Reflection from a uniaxial film with its optic axis along the normal

A film whose optic axis is normal to its surface has one permittivity for electric fields in the film plane and another for fields along the normal. The derivation below gives its reflection coefficients for s and p light, first for the front surface and then for a film of finite thickness on a substrate.

1. Premises and conventions

The z axis is normal to the surfaces and points from the ambient into the film. The film fills 0 < z < d, and a thick isotropic substrate from which no wave returns fills z > d. The plane of incidence is the xz plane.

All media are homogeneous, non-magnetic and lossless, and the surfaces are flat. The relative permittivities are:
- ambient: εₐ = nₐ²
- film: εₒ along x and y (ordinary), εₑ along z (extraordinary)
- substrate: ε₂

Fields vary in time as exp(−iωt). The vacuum wavenumber is k₀ = ω/c = 2π/λ, and the magnetic field is scaled as h = H √(μ₀/ε₀), so that E and h have the same unit. Maxwell's curl equations are then

curl E = i k₀ h,  curl h = −i k₀ ε E.

A plane wave has the space factor exp[i k₀(Kx + qz)]. Light arriving at angle θ from the normal has K = nₐ sin θ. The boundary conditions hold at every x, so all waves share this K. All permittivities are positive, and K² is smaller than each of them.

2. The two waves in the film

For a plane wave, the curl becomes i k₀ times the cross product with (K, 0, q). The first curl equation gives

hx = −q Ey,  hy = q Ex − K Ez,  hz = K Ey.

The second gives

q hy = εₒ Ex,  K hz − q hx = εₒ Ey,  K hy = −εₑ Ez.

These six equations split into two independent groups.

The s group contains Ey, hx and hz. Inserting hx and hz into the equation for Ey gives (K² + q²) Ey = εₒ Ey. A nonzero field therefore requires

qₒ = √(εₒ − K²).

The p group contains hy, Ex and Ez. Its last two relations are Ex = q hy/εₒ and Ez = −K hy/εₑ. Inserting them into hy = q Ex − K Ez gives

hy = (q²/εₒ + K²/εₑ) hy,

and a nonzero field requires

qₑ = √[εₒ(1 − K²/εₑ)].

Each group also allows the root −q. The time-averaged energy flux along z is proportional to the real part of Ex hy* − Ey hx*. This equals (q/εₒ)|hy|² for p light and q|Ey|² for s light. The positive root therefore carries energy into the film, and the negative root carries it back.

In the isotropic media the same equations hold with a single permittivity, so both polarisations have qₐ = √(εₐ − K²) in the ambient and q₂ = √(ε₂ − K²) in the substrate.

3. One notation for both polarisations

The tangential components Ex, Ey, hx and hy are continuous at each surface. Define a pair (u, v) for each polarisation:
- s light: u = Ey, v = −hx
- p light: u = hy, v = Ex

A forward wave has v = g u and a backward wave has v = −g u, where

s light: gₐ = qₐ, g = qₒ, g₂ = q₂
p light: gₐ = qₐ/εₐ, g = qₑ/εₒ, g₂ = q₂/ε₂

for ambient, film and substrate in turn. The p expression for the film contains εₒ in its denominator because Ex lies in the film plane. The other permittivity, εₑ, enters through qₑ.

The reflection coefficient r is the ratio of reflected to incident u at z = 0. For p light it is thus a ratio of magnetic amplitudes.

4. The front surface

Consider first the front surface alone, with no backward wave in the film. Let the incident u be 1 and the transmitted u be t. Continuity of u and v gives

1 + r₁ = t,  gₐ(1 − r₁) = g t.

Eliminating t gives

r₁ = (gₐ − g)/(gₐ + g).

Insert the s values:

r₁(s) = (qₐ − qₒ)/(qₐ + qₒ).

Insert the p values and multiply numerator and denominator by εₐεₒ:

r₁(p) = (εₒqₐ − εₐqₑ)/(εₒqₐ + εₐqₑ).

5. The film on its substrate

Now let the film contain a forward wave of amplitude A and a backward wave of amplitude B, both referred to z = 0. With the phase φ = k₀ q d, where q is qₒ for s and qₑ for p light, continuity at z = d reads

A exp(iφ) + B exp(−iφ) = T,
g[A exp(iφ) − B exp(−iφ)] = g₂ T,

where T is the amplitude of u in the substrate at z = d. Eliminating T gives

B = X A,  X = r₂ exp(2iφ),  r₂ = (g − g₂)/(g + g₂).

At z = 0, continuity gives

1 + r = A(1 + X),  gₐ(1 − r) = g A(1 − X).

Divide the second equation by the first and solve for r:

r = [gₐ(1 + X) − g(1 − X)] / [gₐ(1 + X) + g(1 − X)].

Collect the terms with and without X, then divide numerator and denominator by gₐ + g:

r = [r₁ + r₂ exp(2iφ)] / [1 + r₁r₂ exp(2iφ)].

This is the result for the complete film. For p light the back-surface coefficient is, written out,

r₂(p) = (ε₂qₑ − εₒq₂)/(ε₂qₑ + εₒq₂).

The incident and reflected waves travel in the same medium and have the same g, so the reflectance is R = |r|². Since r₁, r₂ and φ are real, this is

R = [r₁² + r₂² + 2r₁r₂ cos 2φ] / [1 + r₁²r₂² + 2r₁r₂ cos 2φ].

6. Absence of polarisation mixing

Suppose the incident light is purely s polarised. The p amplitudes then obey the equations of section 5 with the incident term 1 removed:

r = A(1 + X),  −gₐ r = g A(1 − X).

Eliminating r gives A(gₐ + g)(1 + r₁X) = 0. All g are positive, so |r₁| < 1 and |X| = |r₂| < 1, and neither bracket vanishes. Hence A = 0, and all p amplitudes are zero. The same argument with the polarisations exchanged shows that incident p light produces no s light.

7. What each measurement contains

The s coefficient does not contain εₑ at any angle. At normal incidence K = 0, so qₑ = qₒ = √εₒ and the p coefficient does not contain εₑ either. In this limit r₁ and r₂ for p light are the negatives of their s values, while the phases agree. The full formula then gives r(p) = −r(s) and equal reflectances. Within these premises, information about εₑ comes from p light at oblique incidence.

8. Illustration: a model MoS₂ multilayer at 1000 nm

The light arrives from an ambient with nₐ = 1 at θ = 65°. The film is 40 unit cells thick along the normal. With the compiled lattice constant c = 12.294 Å (arXiv:1605.07067), its thickness is d = 49.2 nm.

For εₑ the model takes the compiled high-frequency dielectric constant parallel to c, 6.25 (Pike 2018), and assumes that it applies at this wavelength. The in-plane value εₒ = 16 and the substrate value ε₂ = 2.1 are assumed. The photon energy is 1.240 eV, above the compiled indirect gap of 1.23 eV (Li 2013), so the absence of absorption is a further assumption of the model. The results belong to this model.

The shared transverse component is K = 0.9063. The steps give:

s light
- qₒ = 3.896, φ = 1.204 rad
- r₁ = −0.8043, r₂ = 0.5501
- R(s) = 0.8671

p light
- qₑ = 3.728, φ = 1.152 rad
- r₁ = 0.2892, r₂ = −0.3960
- R(p) = 0.3375

The ellipsometric angle Ψ, defined by tan Ψ = |r(p)/r(s)| = √[R(p)/R(s)], is 31.96°.

To isolate the effect of anisotropy, replace εₑ by εₒ and keep every other input. R(s) is unchanged, while R(p) becomes 0.3146 and Ψ becomes 31.06°. In this model the anisotropy therefore raises the p reflectance by 0.0229 and Ψ by 0.898°.

At which angle of incidence does the anisotropy change Ψ most? The plot shows Ψ minus its value for εₑ replaced by εₒ as θ varies, with the wavelength of 1000 nm, the thickness of 49.2 nm and all other inputs of the model held fixed. The difference starts from zero at normal incidence, peaks well above the 65° of the example and falls again towards grazing incidence.

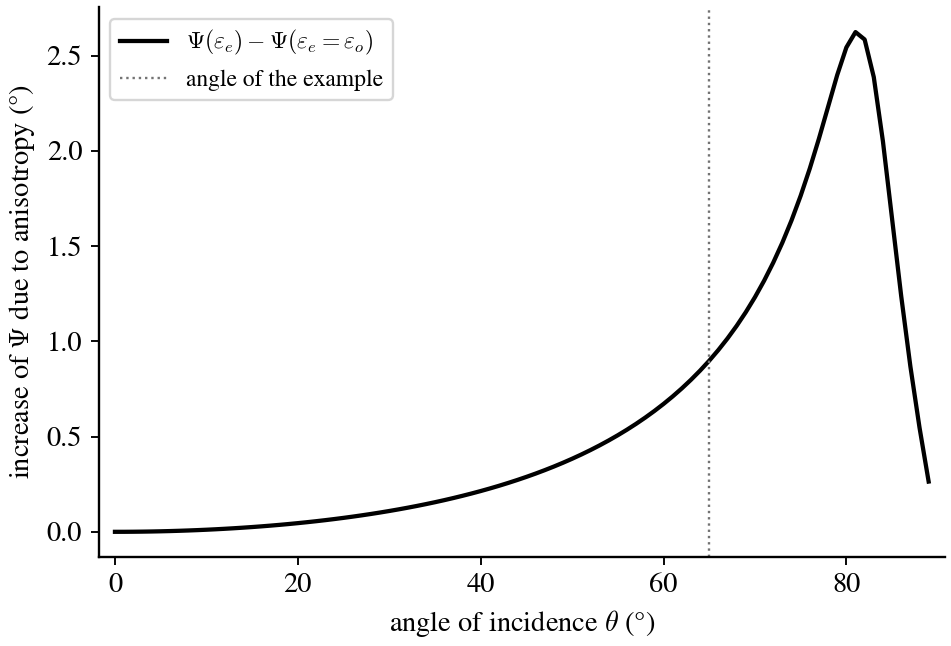

